# Die thickness that gives the greatest warpage

A die is bonded to a substrate of thickness $h_2$, and the pair is cooled. The die thickness $h_1$ is free to choose. This guide derives the curvature of the pair, finds the $h_1$ that makes it largest, and works out when thinning the die raises the warpage and when it lowers it. At each **Predict** line, write down an answer before reading on.

## 1. Premises and conventions

The die is layer 1 and lies on top. The substrate is layer 2. The total thickness is $h=h_1+h_2$. The derivation uses these premises:

1. The layers are uniform, cover the same area and are perfectly bonded, so that displacement is continuous across the interface.
2. Both are linear elastic and isotropic in the plane, with the same Young's modulus $E$ and Poisson ratio $\nu$. The stress normal to the layers is zero.
3. Each layer, if released, would take a uniform in-plane free strain: $e_1$ for the die and $e_2$ for the substrate. Both are measured from a common flat, stress-free state.
4. Slopes are small, strain is linear in displacement, and lines normal to the mid-plane stay straight and normal to it.
5. Strain and curvature are the same in every in-plane direction and at every in-plane position.
6. No outside load acts, so the resultant force and the resultant moment vanish on every cross-section.

The mismatch strain is defined as

$$\Delta\varepsilon=e_2-e_1 .$$

The height $z$ is measured upward from the mid-plane of the whole stack. The substrate fills $-h/2<z<z_i$ and the die fills $z_i<z<h/2$, with the interface at

$$z_i=-\frac h2+h_2=\frac{h_2-h_1}{2}.$$

The upward deflection is $w$, and the curvature is $\kappa=\partial^2 w/\partial x^2=\partial^2 w/\partial y^2$. A positive $\kappa$ therefore means that the edges stand higher than the centre.

## 2. From deflection to stress

By premise 4, a point at height $z$ moves in the $x$ direction by $u=u_0-z\,\partial w/\partial x$, where $u_0$ is the displacement of the mid-plane. Differentiating with respect to $x$ gives the total strain

$$\varepsilon(z)=\varepsilon_0-\kappa z ,$$

where $\varepsilon_0$ is the strain of the mid-plane. One straight line describes both layers, because the bond keeps the displacement continuous.

Stress comes from the part of the strain that is not free strain. With equal stress $\sigma$ in both in-plane directions and none along $z$, Hooke's law reads

$$\varepsilon-e=\frac{\sigma-\nu\sigma}{E},$$

so that

$$\sigma(z)=M\,[\varepsilon_0-\kappa z-e(z)],\qquad M=\frac{E}{1-\nu}.$$

Here $e(z)$ equals $e_2$ in the substrate and $e_1$ in the die. The biaxial modulus $M$ is common to both layers.

**Predict:** there are two unknowns, $\varepsilon_0$ and $\kappa$. Which two conditions fix them, and will $M$ appear in the answer?

The conditions are those of premise 6, per unit width of section:

$$\int_{-h/2}^{h/2}\sigma\,dz=0,\qquad \int_{-h/2}^{h/2}\sigma z\,dz=0 .$$

Since $M$ is a common factor of each integral and each integral is zero, $M$ cancels. The curvature depends on the mismatch strain and the two thicknesses.

## 3. The two balances

**Force.** The term $\kappa z$ is odd in $z$ and integrates to zero over the symmetric interval. What remains is

$$\varepsilon_0 h=e_1h_1+e_2h_2 ,$$

so the mid-plane strain is the thickness-weighted mean of the free strains.

**Moment.** Now the term $\varepsilon_0 z$ is odd and drops out. With $\int_{-h/2}^{h/2}z^2\,dz=h^3/12$, the balance becomes

$$-\kappa\frac{h^3}{12}=\int_{-h/2}^{h/2}e(z)\,z\,dz .$$

To evaluate the right side, write $e(z)$ as the constant $e_2$ throughout the stack plus the step $e_1-e_2=-\Delta\varepsilon$ in the die. The constant contributes nothing, because $z$ is odd. The step contributes

$$-\Delta\varepsilon\int_{z_i}^{h/2}z\,dz
=-\frac{\Delta\varepsilon}{2}\left[\frac{(h_1+h_2)^2}{4}-\frac{(h_2-h_1)^2}{4}\right]
=-\Delta\varepsilon\,\frac{h_1h_2}{2}.$$

The last equality holds because the difference of the two squares is $4h_1h_2$. Equating both sides gives

$$\kappa\,\frac{h^3}{12}=\Delta\varepsilon\,\frac{h_1h_2}{2},$$

and therefore

$$\boxed{\;\kappa=\frac{6\,\Delta\varepsilon\,h_1h_2}{(h_1+h_2)^3}\;}$$

**Predict:** the substrate contracts more than the die on cooling. Does the centre end up above or below the edges?

In that case $e_2<e_1$, so $\Delta\varepsilon<0$ and $\kappa<0$. The centre stands above the edges. This agrees with the strain profile: for $\kappa<0$, the strain $\varepsilon_0-\kappa z$ is smallest at the bottom of the stack, on the side of the layer that contracts more.

## 4. From curvature to warpage

With the origin at the centre of the stack, and $w=0$ and zero slope there, uniform curvature in both directions integrates to

$$w=\frac{\kappa}{2}(x^2+y^2).$$

For a square stack of side $L$, define the warpage $B$ as the height difference between the centre and the middle of an edge. That point lies at distance $L/2$ from the centre, so

$$B=\frac{|\kappa|L^2}{8}.$$

At fixed $L$, $B$ is proportional to $|\kappa|$. The die thickness that maximises one maximises the other.

## 5. Finding the peak

Hold $h_2$ and $\Delta\varepsilon$ fixed, with $\Delta\varepsilon\neq0$, and vary $h_1$.

**Predict:** is the warpage greatest for a die as thick as the substrate, for a thicker one or for a thinner one?

Introduce the thickness ratio $x=h_1/h_2$, which from here on replaces the coordinate of the same name. The curvature formula becomes

$$|\kappa|=\frac{6|\Delta\varepsilon|}{h_2}\,g(x),\qquad g(x)=\frac{x}{(1+x)^3}.$$

The quotient rule gives

$$g'(x)=\frac{(1+x)^3-3x(1+x)^2}{(1+x)^6}=\frac{1-2x}{(1+x)^4}.$$

The denominator is positive for every $x>0$, so the sign of $g'$ is the sign of $1-2x$:

- for $x<1/2$, $g$ rises with die thickness;
- for $x>1/2$, $g$ falls with die thickness.

The stationary point $x=1/2$ is therefore the maximum over all positive $x$. The value there is

$$g\!\left(\tfrac12\right)=\frac{1/2}{(3/2)^3}=\frac{4}{27},$$

and multiplying by $6|\Delta\varepsilon|/h_2$ gives

$$\boxed{\;h_1=\frac{h_2}{2},\qquad |\kappa|_{\max}=\frac{8\,|\Delta\varepsilon|}{9\,h_2}\;}$$

The greatest warpage occurs for a die half as thick as its substrate.

## 6. Why half, and not equal

The moment balance of section 3, multiplied by $M$, reads

$$\frac{Mh^3}{12}\,\kappa=M\,\Delta\varepsilon\,\frac{h_1h_2}{2}.$$

The factor in front of $\kappa$ is the bending stiffness of the stack. The right side is the moment that the mismatch supplies. Both grow with $h_1$, and the curvature is their ratio.

Let the die thickness grow by a small fraction $\eta$. The mismatch moment is proportional to $h_1$, so it grows by the fraction $\eta$. The total thickness grows by the fraction $\eta h_1/h$, so to first order the stiffness grows by $3\eta h_1/h$. The two fractions are equal when

$$\frac{h_1}{h}=\frac13 ,$$

which is $h_1=h_2/2$ again. When the die makes up less than a third of the stack, added thickness raises the moment faster than the stiffness. When it makes up more than a third, the stiffness grows faster.

**Predict:** suppose the total thickness $h$ is fixed instead, so that a thinner die comes with a thicker substrate. Where is the peak now?

The stiffness is then constant, and the product $h_1h_2$ decides. It can be written as

$$h_1(h-h_1)=\frac{h^2}{4}-\left(h_1-\frac h2\right)^2 ,$$

which is greatest at $h_1=h_2=h/2$, where $|\kappa|=3|\Delta\varepsilon|/(2h)$. The peak at equal thickness belongs to this second constraint. Thinning a die on a given substrate follows the first one.

## 7. How far must a die be thinned?

Since $g$ rises up to $x=1/2$ and falls beyond it, thinning has two regimes:

- If the die starts at $h_1\le h_2/2$, every further thinning lowers the warpage.
- If it starts at $h_1>h_2/2$, thinning first raises the warpage, up to the peak at $h_2/2$, and then lowers it.

**Predict:** a die starts as thick as its substrate. Does thinning it to a quarter of the substrate thickness reduce the warpage?

To answer, find the second ratio $y\neq x$ that gives the same warpage as $x$. The condition $g(x)=g(y)$ means $x(1+y)^3=y(1+x)^3$. Expanding both cubes and collecting terms gives

$$(x-y)\,\bigl[\,1-3xy-xy(x+y)\,\bigr]=0 .$$

Since $x\neq y$, the bracket must vanish. As an equation for $y$ it reads

$$x\,y^2+(x^2+3x)\,y-1=0 .$$

The product of its roots is $-1/x<0$, so one root is positive:

$$y=\frac{-(x^2+3x)+\sqrt{(x^2+3x)^2+4x}}{2x}.$$

For a start above the peak, $x>1/2$, this root lies below it, because $g$ takes each value at most once on either side of $1/2$. The warpage ends lower than it began if the final ratio is less than $y$.

For a die that starts at $x=1$, the formula gives

$$y=\sqrt5-2 ,$$

which is about 0.236. A quarter lies above this value, so the answer to the question is no: the die at a quarter of the substrate thickness warps the stack more than the die of full thickness did.

## 8. Numerical illustration: silicon die on a substrate that expands more

The model stack is a square of side 10 mm with a substrate 800 µm thick. The substrate is idealised as having the same elastic constants as the die, and both are treated as isotropic in the plane. The stack is at 293 K, and its stress-free temperature is assumed to be 423 K.

For silicon, the compiled linear expansion coefficient is $\alpha_1=$ 2.6 ppm/K at 293 K (Kaye and Laby Online, NPL). For the substrate, $\alpha_2=$ 7 ppm/K is assumed. Both coefficients are taken as constant over the temperature interval, so the free strains are $e_i=\alpha_i(T-T_0)$ and

$$\Delta\varepsilon=(\alpha_2-\alpha_1)(T-T_0).$$

This gives $\Delta\varepsilon=$ −5.72 × 10⁻⁴. The negative sign means that the centre stands above the edges.

**Predict:** rank dies of 800 µm, 400 µm, 200 µm and 100 µm by the warpage they cause.

The boxed curvature formula and $B=|\kappa|L^2/8$ give:

| $h_1$ (µm) | $h_1/h_2$ | $\kappa$ (1/m) | $B$ (µm) |
|---|---|---|---|
| 800 | 1 | −0.536 | 6.70 |
| 400 | 1/2 | −0.636 | 7.94 |
| 200 | 1/4 | −0.549 | 6.86 |
| 100 | 1/8 | −0.377 | 4.71 |

From greatest to least warpage, the order is $h_1/h_2=1/2,\ 1/4,\ 1,\ 1/8$. Thinning the die from 800 µm to 400 µm raises the warpage by 18.5 percent, to the peak value $|\Delta\varepsilon|L^2/(9h_2)=$ 7.94 µm. Further thinning lowers it, and it returns to its starting value of 6.70 µm at $h_1=(\sqrt5-2)h_2=$ 189 µm. In this model, a die that starts at 800 µm must be thinned below 189 µm before the stack is flatter than at the start.

The warpage rises steeply for thin dies and falls off much more gently beyond its peak at $h_1=h_2/2$. The curve shows $B$ against $h_1$ for the model stack, with $h_2=$ 800 µm, $L=$ 10 mm and $\Delta\varepsilon=$ −5.72 × 10⁻⁴ held fixed. The horizontal line marks the warpage of the die that is as thick as its substrate, and the curve lies above it for all thicknesses between 189 µm and 800 µm.

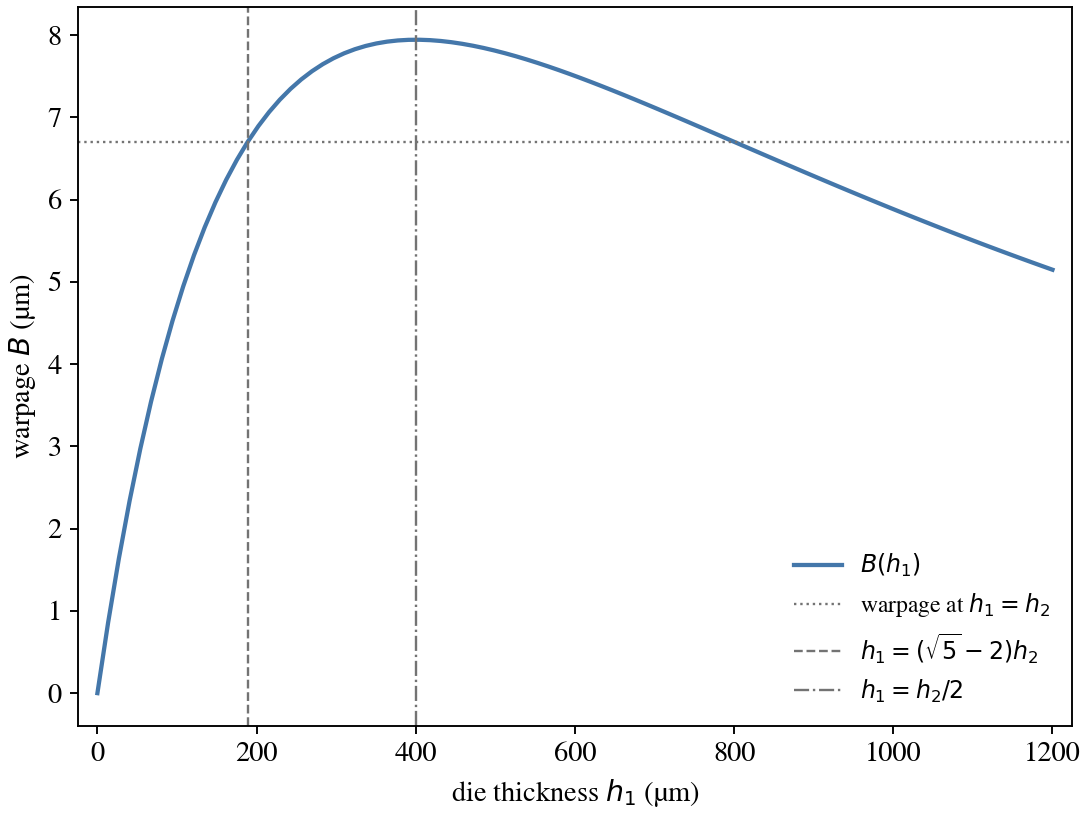

